# What changes the dispersion attraction between two metal lines?

Two parallel, neutral metal lines attract each other because their charge fluctuations are coupled. Take as a model an interconnect thinned to a single chain of atoms, next to an identical one. In which direction, and by what factor, does their binding energy change if we

1. double the distance between the lines,
2. halve the electron density,
3. embed the lines in a dielectric,
4. double their radius,
5. pin the electrons, so that the lines become insulating?

## Premises

The lines have length $L\to\infty$ and axis-to-axis distance $D$. Each carries $n$ electrons per unit length, of mass $m$ and charge $-e$, on a rigid positive background. The electrons form a continuous fluid that moves along the axis $z$ with small amplitude, without pressure, damping or tunnelling between the lines. The temperature is zero and Coulomb forces act instantaneously. The medium has a uniform, frequency-independent relative permittivity $\varepsilon$. In SI units we write $\kappa=e^2/(4\pi\varepsilon_0\varepsilon)$.

Two electrons at axial distance $z$ have the energy $\kappa/\sqrt{z^2+D^2}$ on different lines and $\kappa/\sqrt{z^2+b^2}$ on the same line. This defines the effective radius $b<D$. The energy $E$ is measured from infinite separation, so negative $E$ means binding.

## From plasmons to the energy

The Fourier transform of $1/\sqrt{z^2+b^2}$ at wavenumber $q>0$ is $2K_0(qb)$, where $K_0$ is the modified Bessel function of the second kind. Density waves $\delta n_1$ and $\delta n_2$ therefore give an electron on line 1 the potential energy

$$U_1=2\kappa\,[K_0(qb)\,\delta n_1+K_0(qD)\,\delta n_2].$$

With the fluid velocity $v_1$, continuity reads $\partial_t\delta n_1=-n\,\partial_z v_1$ and Newton's law reads $m\,\partial_t v_1=-\partial_z U_1$. At frequency $\omega$ they combine to $\omega^2\delta n_1=A\,\delta n_1+B\,\delta n_2$, and likewise for line 2. The in-phase and out-of-phase plasmons thus obey

$$\omega_\pm^2=A\pm B,\qquad A=u^2q^2K_0(qb),\qquad B=u^2q^2K_0(qD),\tag{1}$$

with the speed $u=\sqrt{2n\kappa/m}$. We call $A$ the stiffness and $B$ the coupling. Since $K_0$ is positive and decreasing, $0<B<A$. An isolated line has $\omega_0=\sqrt A$.

Each mode has the zero-point energy $\hbar\omega/2$, and each branch has $L\,dq/2\pi$ modes in $dq$ for each direction of travel. Hence

$$\frac EL=\frac{\hbar}{2\pi}\int_0^\infty\Delta\,dq,\qquad \Delta=\omega_++\omega_--2\omega_0.\tag{2}$$

The frequency shift can be rearranged in two ways:

$$\Delta=\sqrt{2A+2\sqrt{A^2-B^2}}-2\sqrt A=-\frac{2B^2}{(\omega_++\omega_-)(\omega_++\omega_0)(\omega_-+\omega_0)}.\tag{3}$$

The second form shows that $E<0$. Three rules follow.

- **Coupling rule.** Lowering $B$ at fixed $A$ moves the first form towards zero and weakens the binding.
- **Stiffness rule.** Raising $A$ at fixed $B$ raises every frequency in the denominator of the second form and weakens the binding.
- **Scaling rule.** Every frequency in Eq. (1) is proportional to $u$, so $E\propto\sqrt{n/(m\varepsilon)}$ at fixed geometry.

## The large-distance law

For $B\ll A$, Eq. (3) becomes $\Delta\approx-\frac14 B^2/A^{3/2}$. With $x=qD$,

$$\frac EL\approx-\frac{\hbar u}{8\pi D^2}\int_0^\infty\frac{x\,K_0(x)^2}{[K_0(xb/D)]^{3/2}}\,dx.$$

We use the standard integral

$$\int_0^\infty x^{s-1}K_0(x)^2\,dx=\frac{2^{s-3}\,\Gamma(s/2)^4}{\Gamma(s)}.\tag{4}$$

At $s=2$ it equals $1/2$. Its logarithmic derivative there is the mean of $\ln x$ under the weight $xK_0^2$, namely $\langle\ln x\rangle=\ln2-\gamma-1$, with Euler's constant $\gamma$. For $D\gg b$,

$$K_0(xb/D)\approx\ln\frac{2D}{xb}-\gamma=\Lambda-(\ln x-\langle\ln x\rangle),\qquad\Lambda=\ln\frac Db+1.$$

In an expansion in $1/\Lambda$ the first correction averages to zero, which leaves, for $\Lambda\gg1$,

$$\boxed{\frac EL\approx-\frac{\hbar u}{16\pi D^2\Lambda^{3/2}}}\tag{5}$$

For the reference pair we assume $n$ = 4 electrons per nm, $b$ = 0.1 nm and the free-electron mass; all numbers below belong to this model. In vacuum at $D$ = 10 nm, we have $u$ = 1.42 × 10⁶ m/s and $\Lambda$ = 5.61. For a section of 1000 nm, Eq. (5) gives −14.0 meV. Numerical integration of Eq. (2) gives −15.0 meV.

## Five predictions

### 1. Double the distance

A larger $D$ lowers $B$ and leaves $A$ unchanged, so the binding weakens. The contributing modes have $q\sim1/D$. Their number per unit length and, apart from the logarithm, their frequency each scale as $1/D$, which suggests a factor of $1/4$. The growth of $\Lambda$ lowers it further. Equation (5) gives

$$\frac14\left(\frac{\Lambda}{\Lambda+\ln2}\right)^{3/2},$$

which is 0.210. The local exponent is $-\partial\ln|E|/\partial\ln D=2+3/(2\Lambda)$, or 2.27 for the reference pair.

### 2. Halve the electron density

Stiffness and coupling are both halved, so every frequency falls by $\sqrt2$. The binding weakens by the factor $1/\sqrt2$. By the scaling rule, doubling the mass has the same effect.

### 3. Embed the lines in a dielectric

Screening divides $B$ by $\varepsilon$, so the numerator of $B^2/A^{3/2}$ scales as $\varepsilon^{-2}$. It also divides $A$ by $\varepsilon$, and the softer modes return a factor $\varepsilon^{3/2}$. The binding weakens as $\varepsilon^{-1/2}$. For an assumed $\varepsilon$ = 2.5 the factor is 0.632.

### 4. Double the radius

At fixed $n$ and $D$, a larger $b$ spreads the charge and lowers $A$ without changing $B$. By the stiffness rule the binding strengthens. Equation (5) gives the factor

$$\left(\frac{\Lambda}{\Lambda-\ln2}\right)^{3/2},$$

which is 1.22. If the electron density per volume is held fixed instead, $n\propto b^2$ quadruples and $u$ doubles. The factor is then 2.44.

### 5. Pin the electrons

Let an electron displaced by $\xi$ feel a restoring force $-m\omega_g^2\xi$. A static field then produces a finite displacement and no steady current. In Eq. (1), $A$ gains the term $\omega_g^2$ while $B$ is unchanged, so the binding weakens.

For $D\gg u\sqrt\Lambda/\omega_g$, the modes with $q\sim1/D$ have $A\approx\omega_g^2$, and $\Delta\approx-B^2/(4\omega_g^3)$. Equation (4) at $s=5$ equals $27\pi^2/512$, so Eq. (2) becomes

$$\frac EL\approx-\frac{27\pi\,\hbar u^4}{4096\,\omega_g^3D^5}.\tag{6}$$

For an assumed $\hbar\omega_g$ = 2 eV, the length $u\sqrt\Lambda/\omega_g$ is 1.11 nm, well below $D$. Dividing Eq. (6) by Eq. (5) predicts the factor 0.00142.

## Predictions against the full integral

The last two columns come from numerical integration of Eq. (2), without expansion in $B/A$ or $1/\Lambda$. A factor above one means stronger binding than in the reference pair.

| Change | Predicted factor | Factor from Eq. (2) | Energy per 1000 nm (meV) |
|---|---|---|---|
| Reference pair | 1 | 1 | −15.0 |
| $D$ doubled | 0.210 | 0.207 | −3.11 |
| $n$ halved | 0.707 | 0.707 | −10.6 |
| Dielectric | 0.632 | 0.632 | −9.51 |
| $b$ doubled, $n$ fixed | 1.22 | 1.24 | −18.7 |
| $b$ doubled, $n$ quadrupled | 2.44 | 2.49 | −37.4 |
| Electrons pinned | 0.00142 | 0.00125 | −0.0188 |

Each change has the predicted direction.

## What an atom-pair model would predict

Give each line $\lambda$ atoms per unit length, and let two atoms at distance $R$ have the energy $-C_6/R^6$ with constant $C_6$. Pairwise summation yields

$$\frac EL=-C_6\lambda^2\int_{-\infty}^{\infty}\frac{dz}{(z^2+D^2)^3}=-\frac{3\pi C_6\lambda^2}{8D^5}.$$

This is the distance law of the pinned lines in Eq. (6), whose stiffness at small $q$ is the constant $\omega_g^2$. In the metal lines the stiffness vanishes as $q\to0$, and the factor $A^{-3/2}$ turns $D^{-5}$ into the $D^{-2}\Lambda^{-3/2}$ of Eq. (5).

The two distance laws give different slopes on logarithmic axes, shown here for a section of 1000 nm in vacuum with $n$ = 4 electrons per nm, $b$ = 0.1 nm and, for the pinned lines, $\hbar\omega_g$ = 2 eV. The points are the values of Eq. (2) from the table and lie close to Eqs. (5) and (6). An atom-pair law fitted to the metal at 10 nm runs parallel to the pinned curve and falls ever further below the metal curve at larger distances.

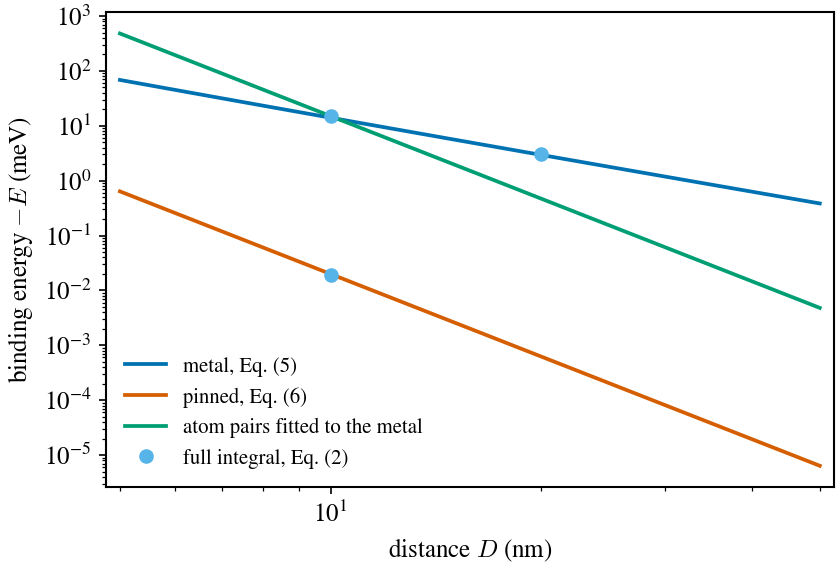

Doubling the distance multiplies the pairwise energy by $1/32$. A $C_6$ fitted to the metal pair at 10 nm therefore underestimates its binding at 20 nm by a factor of 6.6.